# Where do the critical Casimir amplitudes of a film come from?

A film of thickness $L$ at its bulk critical temperature has an excess free energy per area $k_BT_c\,\Delta/L^{d-1}$. How do I separate this term from the bulk and wall contributions, and how do I calculate $\Delta$ for a Gaussian field with periodic, Dirichlet or Neumann conditions? Why does a two-dimensional Ising strip have $\Delta=-\pi/48$ between two $+$ walls, but $+23\pi/48$ between a $+$ and a $-$ wall?

## Answer

### 1. Definitions and the pressure

Take a film of infinite lateral extent in $d\ge2$ dimensions, at $T_c$ and in zero bulk field. Measure lengths in lattice spacings, and write the free energy per area, in units of $k_BT_c$, as

$$f(L)=f_bL+f_s+f_{\rm ex}(L).\tag{1}$$

Here $f_b$ is the bulk density, $f_s$ belongs to the two walls, and $f_{\rm ex}$ vanishes as $L\to\infty$. Since $f_{\rm ex}$ is an inverse area, it must behave as $\Delta/L^{d-1}$ if $L$ is the only length that survives in a thick film. The calculations below establish this form for each model.

Let the film exchange volume with a reservoir of the same critical medium, which cancels the force due to $f_b$. Differentiating the leading excess term gives the pressure:

$$f_{\rm ex}\simeq\frac{\Delta}{L^{d-1}},\qquad P=-k_BT_c\frac{\partial f_{\rm ex}}{\partial L}\simeq(d-1)\,\Delta\,\frac{k_BT_c}{L^d}.\tag{2}$$

A negative $\Delta$ means attraction.

### 2. The Gaussian film

Put a massless $n$-component field on layers $l$, with lateral wave numbers cut off at $p<\Lambda$:

$$\frac{\mathcal H}{k_BT_c}=\frac12\sum_l\int d^{d-1}r\,\left[(\nabla\phi_l)^2+(\phi_{l+1}-\phi_l)^2\right].$$

A Dirichlet wall (D) is a layer on which $\phi=0$. A Neumann wall (N) lies half a spacing beyond a last, unconstrained layer. The distance between the walls, or the period, is $L$.

The normal modes have lateral wave number $p$, transverse wave number $q$ and stiffness $p^2+2-2\cos q$. Each Gaussian integral contributes half the logarithm of the stiffness, plus a constant that goes into $f_b$ and $f_s$. With $p=2\sinh(\kappa/2)$,

$$f=\frac n2\int\frac{d^{d-1}p}{(2\pi)^{d-1}}\ln D,\qquad D=\prod_q(2\cosh\kappa-2\cos q).$$

The product $D$ is a polynomial in $2\cosh\kappa$ with leading coefficient one, so it is fixed by its zeros $\kappa=iq$. The closed forms below are such polynomials with the required zeros.

| Walls | Allowed $q$ | $D$ |
|---|---|---|
| periodic | $2\pi m/L$, $m=0,\dots,L-1$ | $2\cosh\kappa L-2$ |
| DD | $\pi m/L$, $m=1,\dots,L-1$ | $\sinh\kappa L/\sinh\kappa$ |
| NN | $\pi m/L$, $m=0,\dots,L-1$ | $2\tanh(\kappa/2)\sinh\kappa L$ |
| DN | $\pi(m+\frac12)/L$, $m=0,\dots,L-\frac32$ | $\cosh\kappa L/\cosh(\kappa/2)$ |

Each $D$ consists of three factors that match the three terms of (1). The first is $e^{\kappa L}$, and the second is independent of $L$. The third is $(1-e^{-\kappa L})^2$ for the periodic film, $1-e^{-2\kappa L}$ for DD and NN, and $1+e^{-2\kappa L}$ for DN.

In the integral over the third factor, substitute $p=x/L$. The measure supplies $L^{1-d}$, and $\kappa L\to x$ as $L\to\infty$. Because $\kappa/p$ has a positive lower bound for $p<\Lambda$, dominated convergence allows the limit under the integral. This proves the form (2), with

$$\Delta_{\rm per}=nJ(1,1),\qquad\Delta_{DD}=\Delta_{NN}=\frac n2J(2,1),\qquad\Delta_{DN}=\frac n2J(2,-1),$$

$$J(b,s)=\int\frac{d^{d-1}x}{(2\pi)^{d-1}}\ln\left(1-se^{-bx}\right).$$

Expand the logarithm as $-\sum_{m\ge1}s^me^{-mbx}/m$. Each term needs the radial integral

$$\int\frac{d^{d-1}x}{(2\pi)^{d-1}}e^{-ax}=\frac{2\pi^{(d-1)/2}}{\Gamma\left(\frac{d-1}2\right)}\,\frac{\Gamma(d-1)}{(2\pi a)^{d-1}}=\frac{\Gamma(d/2)}{\pi^{d/2}a^{d-1}},$$

where the last step uses Legendre's duplication formula. Hence

$$J(b,s)=-\frac{\Gamma(d/2)}{\pi^{d/2}b^{d-1}}\sum_{m\ge1}\frac{s^m}{m^d}.$$

For $s=1$ the sum is $\zeta(d)$. For $s=-1$ it is twice the even terms minus all terms, which is $-(1-2^{1-d})\zeta(d)$. Therefore

$$\boxed{\begin{aligned}\Delta_{\rm per}&=-n\,\frac{\Gamma(d/2)\,\zeta(d)}{\pi^{d/2}},\\ \Delta_{DD}=\Delta_{NN}&=2^{-d}\Delta_{\rm per},\\ \Delta_{DN}&=-(1-2^{1-d})\,\Delta_{DD}.\end{aligned}}\tag{3}$$

Equal walls attract, and a Dirichlet wall repels a Neumann wall.

### 3. Conformal invariance in two dimensions

Assume a unitary theory with a conformally invariant bulk of central charge $c$ and conformally invariant walls. Describe the strip by $w=u+iv$, $0<v<L$. The map $z=e^{\pi w/L}$ takes it to the upper half plane, with the two walls on the two halves of the real axis.

There, scale invariance requires the holomorphic stress tensor to have the mean $\langle T(z)\rangle=h/z^2$. In the ground state of the strip, the constant $h$ is the lowest weight among the boundary operators that join the two walls at the origin. The transformation law of $T$ gives

$$\langle T(w)\rangle=z'^2\langle T(z)\rangle+\frac c{12}\left[\frac{z'''}{z'}-\frac32\left(\frac{z''}{z'}\right)^2\right]=\frac{\pi^2}{L^2}\left(h-\frac c{24}\right).$$

The excess free energy per length is the ground-state value of the generator of translations along the strip, $\frac1{2\pi}\int_0^L(T+\bar T)\,dv$. The antiholomorphic part $\bar T$ contributes as much as $T$, so

$$\boxed{\Delta=\pi\left(h-\frac c{24}\right).}\tag{4}$$

For equal walls these operators include the identity, of weight zero, and unitarity excludes negative weights. Hence $h=0$ and $\Delta=-\pi c/24$.

At $d=2$, equation (3) gives $\Delta_{DD}=-n\pi/24$ and $\Delta_{DN}=n\pi/48$. These agree with (4) for $c=n$ and $h_{DN}=n/16$.

### 4. The Ising strip

Take a square lattice with reduced nearest-neighbour coupling $K$ at its critical value, $\sinh2K=1$, $\cosh2K=\sqrt2$. Each row has spins $\sigma_0,\dots,\sigma_L$, with $L\ge2$ and the two end spins fixed.

**Transfer matrix.** Use the bond variables $\tau^z_j=\sigma_{j-1}\sigma_j$. Their product is $+1$ for $++$ walls and $-1$ for $+-$ walls. The flip of spin $j$ is $\sigma^x_j=\tau^x_j\tau^x_{j+1}$, and each bond between rows contributes $e^K+e^{-K}\sigma^x_j=\sqrt2\,e^{K\sigma^x_j}$. One matrix thus covers both cases:

$$W=2^{(L-1)/2}\,V_z^{1/2}V_xV_z^{1/2},\qquad V_z=e^{K\sum_{j=1}^L\tau^z_j},\qquad V_x=e^{K\sum_{j=1}^{L-1}\tau^x_j\tau^x_{j+1}}.$$

Introduce the Jordan–Wigner operators $a_j=\tau^x_j\prod_{l<j}\tau^z_l$ and $b_j=i\tau^y_j\prod_{l<j}\tau^z_l$. Both exponents are bilinear in them, so a linear canonical transformation brings $W$ to the free-fermion form

$$W=2^{(L-1)/2}\exp\left[-\sum_{j=1}^L\gamma_j\left(\nu_j-\tfrac12\right)\right],\qquad\nu_j=0,1.$$

The $\frac12$ is fixed by $\det V_z=\det V_x=1$. Conjugation by $W$ multiplies the normal-mode operators by $e^{\pm\gamma_j}$.

**Spectrum.** By the Pauli algebra, conjugation acts as

$$V_z^{1/2}:\quad a_j\to a_j\cosh K+b_j\sinh K,\qquad b_j\to b_j\cosh K+a_j\sinh K,$$

$$V_x:\quad b_j\to\sqrt2\,b_j-a_{j+1},\qquad a_{j+1}\to\sqrt2\,a_{j+1}-b_j,$$

and $V_x$ leaves $a_1$ and $b_L$ unchanged. Replacing $W$ by $W^{-1}$ reverses the sign of the $b$ terms in the image of $a_j$. Therefore

$$\tfrac12\left(Wa_jW^{-1}+W^{-1}a_jW\right)=\sum_lM_{jl}\,a_l,$$

and the eigenvalues of $M$ are $\cosh\gamma_j$. Composing the three maps shows that $M$ is tridiagonal, with $M_{j,j\pm1}=-\frac12$ and $M_{jj}=2$, except for

$$M_{11}=\cosh^2K+\sqrt2\sinh^2K=\tfrac32,\qquad M_{LL}=\sqrt2\cosh^2K+\sinh^2K=\tfrac12+\sqrt2.$$

The vector $y_l=\cos k(l-\frac12)$ satisfies the first and the interior rows with $\cosh\gamma=2-\cos k$, that is,

$$\gamma(k)=2\,\mathrm{arsinh}\left(\sin\tfrac k2\right).$$

The last row requires $y_{L+1}=(3-2\sqrt2)\,y_L$, which reduces to $\cot kL=\sqrt2\tan(k/2)$. Equivalently,

$$k_jL+\theta(k_j)=\left(j-\tfrac12\right)\pi,\qquad\theta(k)=\arctan\left(\sqrt2\tan\tfrac k2\right).\tag{5}$$

The left side rises monotonically from $0$ to $(L+\frac12)\pi$ on $0<k<\pi$, so $j=1,\dots,L$ gives all the eigenvalues.

**Assigning the walls.** In the expansion of the partition function in $\tanh K$, all terms are nonnegative for $++$, and the same terms appear with signs for $+-$. The largest eigenvalue of $W$, the fermion vacuum, therefore belongs to $++$. Every $a_j$ and $b_j$ anticommutes with $\prod_l\tau^z_l$, so adding one fermion switches to $+-$. The cheapest choice is $j=1$. The free energy per row is minus the logarithm of the leading eigenvalue in each sector:

$$f^{++}=-\frac{L-1}2\ln2-\frac12\sum_{j=1}^L\gamma(k_j),\qquad f^{+-}=f^{++}+\gamma(k_1).\tag{6}$$

**Wide strips.** Define $g(\xi)=\gamma(k)$ through $\pi\xi=kL+\theta(k)$, and put $\ell=L+\theta'(0)=L+1/\sqrt2$. Then $g'(0)=\pi/\ell$, while $g'$ vanishes at $\xi=L+\frac12$, where $k=\pi$. The $r$th derivative of $g$ is of order $L^{-r}$, so the Euler–Maclaurin formula gives

$$\sum_{j=1}^Lg\left(j-\tfrac12\right)=\frac1\pi\int_0^\pi\gamma\,(L+\theta')\,dk-\frac{\gamma(\pi)}2+\frac{\pi}{24\,\ell}+O(L^{-3}).$$

Inserting this in (6) and comparing with (1) identifies

$$f_b=-\frac{\ln2}2-\frac1{2\pi}\int_0^\pi\gamma\,dk,\qquad f_s=\frac{\ln2}2+\frac{\gamma(\pi)}4-\frac1{2\pi}\int_0^\pi\gamma\,\theta'\,dk.\tag{7}$$

What remains is $f^{++}_{\rm ex}=-\pi/(48\ell)+O(L^{-3})$. Equation (5) also gives $\gamma(k_1)=\pi/(2\ell)+O(L^{-3})$. Since $\ell/L\to1$,

$$\boxed{\Delta_{++}=-\frac\pi{48},\qquad\Delta_{+-}=-\frac\pi{48}+\frac\pi2=\frac{23\pi}{48}.}$$

Comparison with (4) yields $c=\frac12$ and $h_{+-}=\frac12$. The sign changes because the interface forced by opposite walls costs $\pi/(2L)$ per length, which is 24 times the magnitude of the attractive term.

### 5. Numerical illustration

The integrals (7) give $f_b$ = −0.929695 and $f_s$ = 0.528305. Diagonalising $M$, evaluating (6) and subtracting $f_bL+f_s$ gives the excess free energy of an Ising strip of finite width:

| $L$ | $Lf^{++}_{\rm ex}$ | $\ell f^{++}_{\rm ex}$ | $Lf^{+-}_{\rm ex}$ | $\ell f^{+-}_{\rm ex}$ |
|---|---|---|---|---|
| 4 | −0.05593 | −0.06582 | 1.268 | 1.493 |
| 8 | −0.06024 | −0.06556 | 1.379 | 1.501 |
| 16 | −0.06271 | −0.06548 | 1.441 | 1.504 |
| $\infty$ | −0.06545 | −0.06545 | 1.505 | 1.505 |

At $L$ = 16, the values of $\ell f_{\rm ex}$ differ from their limits by 0.049 % for $++$ and 0.076 % for $+-$. At this width the leading pressure (2), in units of $k_BT_c$ per squared lattice spacing, is −2.56 × 10⁻⁴ for $++$ and 0.00588 for $+-$. Opposite walls thus repel 23 times as strongly as equal walls attract.

The width $L$ is varied in the figure, which shows $Lf_{\rm ex}$ of the critical Ising strip divided by the amplitude $\Delta$ of the respective walls. The exact values for $++$ and $+-$ both lie close to the curve $L/\ell$ that follows from $f_{\rm ex}\simeq\Delta/\ell$, even at $L$ = 4. The slow approach to the limit, still 4.2 % short at $L$ = 16, thus comes almost entirely from the shift of the width to $\ell=L+1/\sqrt2$.

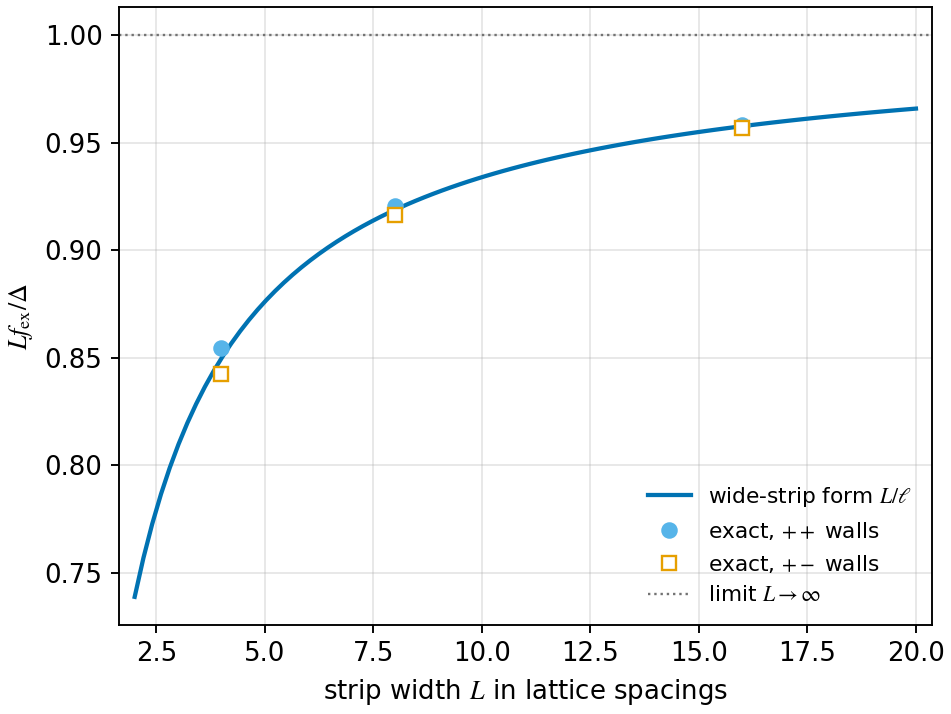

